# When the transverse mass varies along a camel's back

A camel's-back conduction band has two minima on one line in $k$-space, with a low saddle between them. Its density of states has a short closed form if the transverse mass is the same at every point of that line. This guide finds where that assumption enters, drops it, and derives the first correction. At each **Predict** stop, cover the text below and commit to an answer.

## Premises and conventions

Let $k_z$ run along the line through both minima, with $k_z=0$ at the saddle. Energies are measured from the minima:

$$E=b\,(k_z^2-k_0^2)^2+\frac{\hbar^2k_x^2}{2m_x}+\frac{\hbar^2k_y^2}{2m_y},\qquad E_b=b\,k_0^4 .$$

The barrier $E_b$ is the height of the saddle above the minima. The mean transverse mass is $m_t=\sqrt{m_xm_y}$. The density of states $g(E)$ counts both spins, per unit volume and energy, for one complete camel's back (both minima). Two scaled variables shorten the algebra:

$$u=\frac{k_z}{k_0},\qquad r=\sqrt{\frac{E}{E_b}} .$$

## Where the assumption enters

Cut the constant-energy surface into slices of fixed $k_z$. With $E_z=b(k_z^2-k_0^2)^2$, a slice is an ellipse of area

$$\frac{2\pi m_t}{\hbar^2}\,(E-E_z),\qquad E>E_z .$$

**Predict:** how does the contribution of one slice to $g(E)$ depend on $E$, once $E$ exceeds $E_z$?

It does not depend on $E$. The area is linear in $E$, so its derivative is constant. Multiplying by the state density $2/(2\pi)^3$ gives

$$g(E)=\frac{1}{2\pi^2\hbar^2}\int_{E_z<E} m_t\,dk_z .$$

The ends of the allowed range also move with $E$, but the slice area vanishes there, so they add nothing to the derivative.

This is the place to watch. If $m_t$ is independent of $k_z$, it leaves the integral, and what remains is the length of the allowed range. The condition $E_z<E$ reads $|u^2-1|<r$. For $E<E_b$ it allows two intervals, $\sqrt{1-r}<|u|<\sqrt{1+r}$. For $E>E_b$ they have merged into $|u|<\sqrt{1+r}$. Hence

$$g_0(E)=\frac{m_tk_0}{\pi^2\hbar^2}\left[\sqrt{1+r}-\sqrt{1-r}\right],$$

with the second root dropped for $E>E_b$.

## Dropping the assumption

Now let the mean transverse mass be a function $m(k_z)$. Take it to be smooth in $k_z^2$, so that both minima have the same mass, and let $m_t$ denote its value there. Expanding about the minima to first order in $k_z^2-k_0^2$ gives

$$m(k_z)=m_t\left[1+\eta\,(u^2-1)\right],\qquad 0\le\eta<1 .$$

The model uses this linear law at every $k_z$. The parameter has a direct meaning: the mass at the saddle is $m(0)=m_t(1-\eta)$. A positive $\eta$ makes the saddle lighter than the minima and the outer flanks heavier.

The slice argument survives unchanged, because each slice is still an ellipse at fixed $k_z$. The mass simply stays under the integral:

$$g(E)=\frac{1}{2\pi^2\hbar^2}\int_{E_z<E} m(k_z)\,dk_z .$$

Dividing by $g_0$ turns the correction into an average over the allowed range of $u$:

$$\frac{g-g_0}{g_0}=\eta\,\langle u^2-1\rangle .$$

**Predict:** just above the minima, the allowed range of $u^2-1$ runs symmetrically from $-r$ to $r$. Does the average vanish?

It does not. The integration runs over $u$, not over $x=u^2-1$, and

$$du=\frac{dx}{2\sqrt{1+x}}$$

gives more weight to negative $x$, the side facing the saddle. For positive $\eta$ that is the light side, so the density of states falls.

## The correction in closed form

For $E<E_b$, let $s_\pm=\sqrt{1\pm r}$. The mean of $u^2$ between $s_-$ and $s_+$ is

$$\frac{s_+^3-s_-^3}{3(s_+-s_-)}=\frac{s_+^2+s_+s_-+s_-^2}{3}=\frac{2+\sqrt{1-r^2}}{3}.$$

Subtract 1 and restore $r^2=E/E_b$:

$$\frac{g-g_0}{g_0}=-\frac{\eta}{3}\left[1-\sqrt{1-\frac{E}{E_b}}\right],\qquad E\le E_b .$$

**Predict:** above the barrier the range is $0<u<\sqrt{1+r}$. What is the mean of $u^2$ now, and at what energy does the correction change sign?

The mean is $(1+r)/3$, so

$$\frac{g-g_0}{g_0}=\frac{\eta}{3}\left[\sqrt{\frac{E}{E_b}}-2\right],\qquad E\ge E_b .$$

The two branches meet at $-\eta/3$ when $E=E_b$. The correction vanishes at $E=4E_b$ and is positive beyond, where the heavy flanks outweigh the light saddle.

Near the minima, expanding the square root gives

$$\frac{g-g_0}{g_0}\simeq-\frac{\eta}{6}\,\frac{E}{E_b}.$$

The correction therefore starts at zero. That fits the choice of $m_t$ as the mass at the minima.

## Numbers for a model of 6H-SiC

Consider a model 6H-SiC drift region at 77 K. Its barrier is assumed to be $E_b=$ 5 meV, and its mass parameter is assumed to be $\eta=$ 0.2. The results below belong to this model.

| Energy above the minima | Relative change of $g$ |
|---|---|
| $E_b/4$ | −0.893 % |
| $E_b$ | −6.67 % |
| $4E_b$ | 0 |
| $9E_b$ | 6.67 % |

The thermal energy $k_BT$ is 6.64 meV, which exceeds the barrier. Electrons thus sample both branches, and one row of the table cannot represent them all.

## Averaging over the electrons

For a nondegenerate electron gas, the density per camel's back is $n=N_c\,e^{E_F/k_BT}$, with $E_F$ measured from the minima and

$$N_c=\int_0^\infty g(E)\,e^{-E/k_BT}\,dE .$$

**Predict:** can this integral be done without inserting the two branches of $g$?

Yes. Return to the slices and integrate over energy first. Each slice begins to contribute at $E_z$, and

$$\int_{E_z}^{\infty}e^{-E/k_BT}\,dE=k_BT\,e^{-E_z/k_BT}.$$

Let $\beta=E_b/k_BT$. Since $E_z=E_b(u^2-1)^2$,

$$N_c=\frac{m_tk_0k_BT}{\pi^2\hbar^2}\,(J_0+\eta J_1),$$

$$J_0=\int_0^\infty e^{-\beta(u^2-1)^2}du,\qquad J_1=\int_0^\infty (u^2-1)\,e^{-\beta(u^2-1)^2}du .$$

Let $N_{c0}$ be the value for constant mass, $\eta=0$. Then

$$\frac{N_c-N_{c0}}{N_{c0}}=\eta\,\frac{J_1}{J_0}.$$

The relative correction depends on two numbers, $\eta$ and $E_b/k_BT$. Neither $k_0$ nor $m_t$ appears in it.

For the model, $\beta=$ 0.754 and $J_1/J_0=$ −0.153. The effective density of states changes by

**−3.05 %**.

The sign is negative: at this temperature the light region around the saddle has more influence than the heavy flanks.

## Would the low-energy formula have sufficed?

Near the minima, $g_0$ is proportional to $\sqrt E$. With this weight and a Boltzmann factor, the mean energy is $\tfrac32k_BT$. Inserting it in the low-energy correction gives

$$\frac{N_c-N_{c0}}{N_{c0}}\simeq-\frac{\eta}{4}\,\frac{k_BT}{E_b},\qquad k_BT\ll E_b .$$

**Predict:** is this estimate too large or too small in magnitude for the model at 77 K?

It gives −6.64 %, which is too large in magnitude by a factor of 2.17. The condition $k_BT\ll E_b$ is not met. The low-energy formula keeps growing more negative with energy, whereas the full correction turns back at the barrier and becomes positive above $4E_b$.

**Predict:** what happens to the sign of the correction if the same model is heated to 300 K?

It reverses. At that temperature $J_1/J_0=$ 0.121, and $N_c$ changes by 2.42 %. Because $J_1/J_0$ is a continuous function of temperature, the correction passes through zero somewhere between 77 K and 300 K.

The reversal of sign on heating is shown by plotting $(N_c-N_{c0})/N_{c0}=\eta J_1/J_0$ against temperature, with $E_b=$ 5 meV and $\eta=$ 0.2 held fixed. The correction first becomes more negative, turns back below 77 K, and then rises through zero between the two marked temperatures.

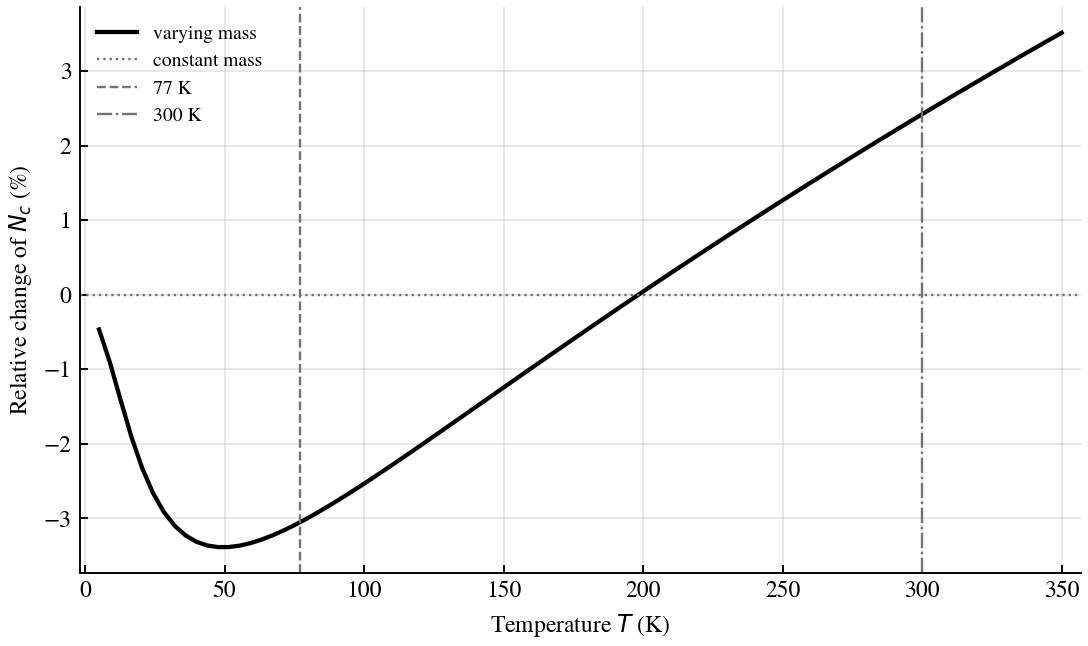

## What this does to the Fermi level

An absolute density requires two more assumed parameters: $m_t=$ 0.5 $m_e$ and $k_0=$ 1 nm$^{-1}$. At 77 K they give $N_{c0}=$ 4.86 × 10¹⁸ cm$^{-3}$ and $N_c=$ 4.71 × 10¹⁸ cm$^{-3}$ per camel's back.

Let each camel's back hold $n=$ 10¹⁵ cm$^{-3}$ electrons. This is less than one hundredth of $N_c$, in keeping with the nondegenerate premise.

**Predict:** with $n$ fixed, does the Fermi level rise or fall when the varying mass is included?

Fewer effective states must hold the same number of electrons, so it rises:

$$\Delta E_F=-k_BT\,\ln\!\left(1+\eta\,\frac{J_1}{J_0}\right).$$

In the model the rise is 0.206 meV, from $E_F=$ −56.3 meV to −56.1 meV relative to the minima.

## Check your understanding

**Question.** Suppose two measurements of the model give $g$ at $E=E_b$ and at $E=4E_b$. How can they reveal $\eta$ without knowledge of $m_t$ or $k_0$?

**Answer.** For constant mass, the ratio $g_0(4E_b)/g_0(E_b)$ is $\sqrt3/\sqrt2$. The varying mass leaves $g(4E_b)$ unchanged and multiplies $g(E_b)$ by $1-\eta/3$. Hence

$$\frac{g(4E_b)}{g(E_b)}=\sqrt{\frac32}\;\frac{1}{1-\eta/3}.$$

The prefactor $m_tk_0/(\pi^2\hbar^2)$ cancels. For the assumed $\eta$ the ratio is 1.312, compared with 1.225 for constant mass.